\textbf{Student:} Why should splitting a path-integral time slice symmetrically gain an order?

\textbf{Lecturer:} For bounded $A$ and $B$, the product $S(\epsilon)=e^{\epsilon A/2}e^{\epsilon B}e^{\epsilon A/2}$ obeys $S(\epsilon)S(-\epsilon)=1$, so its logarithm is odd in the time step $\epsilon$. Matching cubic Taylor terms gives
\begin{equation}
\ln S=\epsilon(A+B)+\epsilon^3\left(\frac{[B,[B,A]]}{12}-\frac{[A,[A,B]]}{24}\right)+O(\epsilon^5).
\end{equation}
For unitary factors the errors of $t/\epsilon$ slices at most add, leaving $O(t\epsilon^2)$ after time $t$.

\textbf{Student:} But kinetic energy is unbounded.

\textbf{Lecturer:} Then assume a smooth $V$ for which the nested commutators have finite expectation values, and use the series as formal perturbation theory for fixed nondegenerate levels of $H=T+V$, with $\epsilon\to0$. Setting $A=-iV/\hbar$ and $B=-iT/\hbar$ gives $S=e^{-i\epsilon H_{\rm eff}/\hbar}$ with
\begin{equation}
H_{\rm eff}=H-\frac{\epsilon^2}{\hbar^2}\left(\frac{[V,[T,V]]}{24}+\frac{[T,[T,V]]}{12}\right)+O(\epsilon^4).
\end{equation}
For $T=p^2/2m$ we have $[T,V]=-(\hbar^2/2m)(\nabla^2V+2\nabla V\cdot\nabla)$, so $[V,[T,V]]=\hbar^2(\nabla V)^2/m$, a pure potential.

\textbf{Student:} The other double commutator still contains derivatives.

\textbf{Lecturer:} In an eigenstate of $H$, $\langle[H,[T,V]]\rangle=0$, so the two have opposite expectation values. Level $k$ therefore shifts by $\delta E_k=\epsilon^2\langle[V,[T,V]]\rangle_k/24\hbar^2$.

Model an aluminium transmon by $T=4E_Cn^2$ and $V=-E_J\cos\varphi$, with $n=-i\partial_\varphi$, $2\pi$-periodic states and an assumed zero offset charge. The five quantities $E_C,E_J,\hbar,\epsilon,t$ involve two dimensions, energy and time, leaving three groups: $r=E_J/E_C$, $x=\omega_p\epsilon$ and $\omega_pt$, where $\hbar\omega_p=\sqrt{8E_CE_J}$. Replacing $\hbar^2/m$ by $8E_C$ gives
\begin{equation}
\delta E_k=\frac{x^2}{24}E_J\langle\sin^2\varphi\rangle_k .
\label{eq:shift}
\end{equation}

\textbf{Student:} That average hides the dependence on $r$.

\textbf{Lecturer:} For $r\ll1$, the ground state has charge amplitudes $c_{\pm1}\simeq r/8$ and $c_{\pm2}\simeq r^2/256$ relative to $c_0=1$. Hence $\langle\cos2\varphi\rangle_0\simeq c_1^2+2c_2$, and
\begin{equation}
\langle\sin^2\varphi\rangle_0=\frac12-\frac{3r^2}{256}+O(r^4).
\end{equation}
For $r\gg1$, add $\lambda E_J\sin^2\varphi$ to $V$ and treat the well's quartic term to first order:
\begin{equation}
E_k\simeq-E_J+\hbar\omega_p\sqrt{1+2\lambda}\left(k+\tfrac12\right)-\frac{E_C}{4}\,\frac{1+8\lambda}{1+2\lambda}\,(2k^2+2k+1).
\end{equation}
The Hellmann--Feynman theorem at $\lambda=0$ yields
\begin{equation}
\langle\sin^2\varphi\rangle_k\simeq\sqrt{\frac8r}\left(k+\tfrac12\right)-\frac{3(2k^2+2k+1)}{2r}.
\end{equation}
The leading ground-state asymptotes, $1/2$ and $\sqrt{2/r}$, cross at $r=8$. For large $r$ the transition energy $E_{01}=E_1-E_0\simeq\hbar\omega_p-E_C$ shifts by $(x^2/24)(\hbar\omega_p-6E_C)$, so
\begin{equation}
\frac{\delta E_{01}}{E_{01}}=C\,\frac{x^2}{24},\qquad C=1-\frac{5}{\sqrt{8r}}+O(1/r).
\label{eq:ratio}
\end{equation}

The ground-state average $\langle\sin^2\varphi\rangle_0$ stays near $1/2$ at small $r$, bends over around $r=8$ and then approaches $\sqrt{2/r}$ from below. The plot compares these two asymptotes with the result of diagonalizing $H$ for $|n|\le10$ at zero offset charge. By Eq.~\eqref{eq:shift}, it also shows the level shift $\delta E_0$ in units of $x^2E_J/24$.

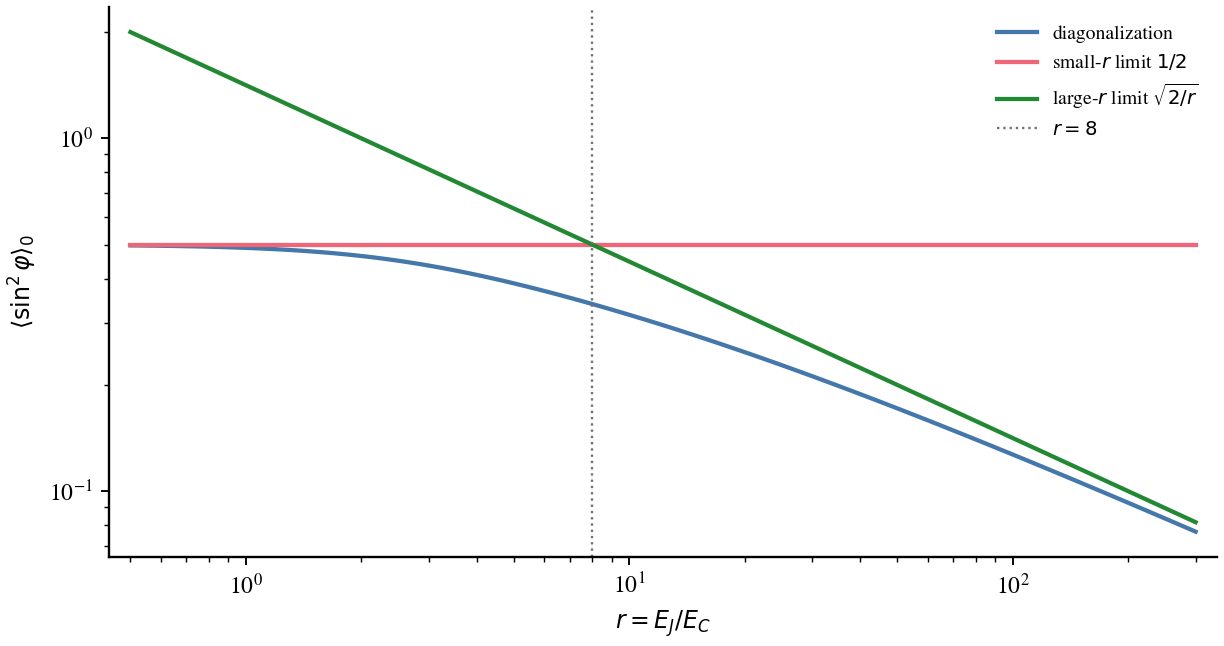

\textbf{Student:} You still assume small steps. What about large $x$?

\textbf{Lecturer:} Take the quadratic well. Half-kick, drift and half-kick map $(\varphi,\sqrt{8/r}\,n)$ by
\begin{equation}
M=\begin{pmatrix}1-x^2/2&x\\-x+x^3/4&1-x^2/2\end{pmatrix},\qquad\det M=1.
\end{equation}
For $x<2$ the eigenvalues are $e^{\pm i\Omega\epsilon}$, with $\cos\Omega\epsilon=1-x^2/2$, so
\begin{equation}
\frac{\Omega}{\omega_p}=\frac2x\arcsin\frac x2=1+\frac{x^2}{24}+\frac{3x^4}{640}+O(x^6).
\end{equation}
Beyond the crossover $x=2$ they are real, and one mode grows each step by the factor $x^2/2-1+x\sqrt{x^2/4-1}$, which is $x^2-2+O(x^{-2})$ for large $x$.

\textbf{Student:} And long times? An error between normalized states cannot grow forever.

\textbf{Lecturer:} The phase error can. Take an equal superposition of levels 0 and 1, and drop the $O(x^2)$ change of the eigenvectors. The squared overlap between sliced and unsliced evolution is
\begin{equation}
P=\cos^2\frac{t}{2t_*},\qquad t_*=\frac{\hbar}{|\delta E_{01}|}.
\end{equation}
For $t\ll t_*$, $P\simeq1-t^2/4t_*^2$; beyond the crossover $t_*$ it oscillates, first vanishing at $\pi t_*$. A fixed phase error requires $\epsilon\propto t^{-1/2}$, so the slice count grows as $t^{3/2}$.

\textbf{Student:} Where does $r=50$ fall?

\textbf{Lecturer:} On the large-$r$ side. With an assumed $E_C/h=250$ MHz, the model has $\omega_p/2\pi=5$ GHz, and a step of 5 ps gives $x=0.157$. Diagonalizing $H$ for $|n|\le10$ gives $E_{01}/h=4.74$ GHz and, through Eq.~\eqref{eq:shift}, $C=0.758$, against 0.750 from the expansion in Eq.~\eqref{eq:ratio}. The transition shifts by 3.69 MHz, while the eigenphases of $S$ itself give 3.70 MHz. The phase error reaches one radian at $t_*=43.2$ ns.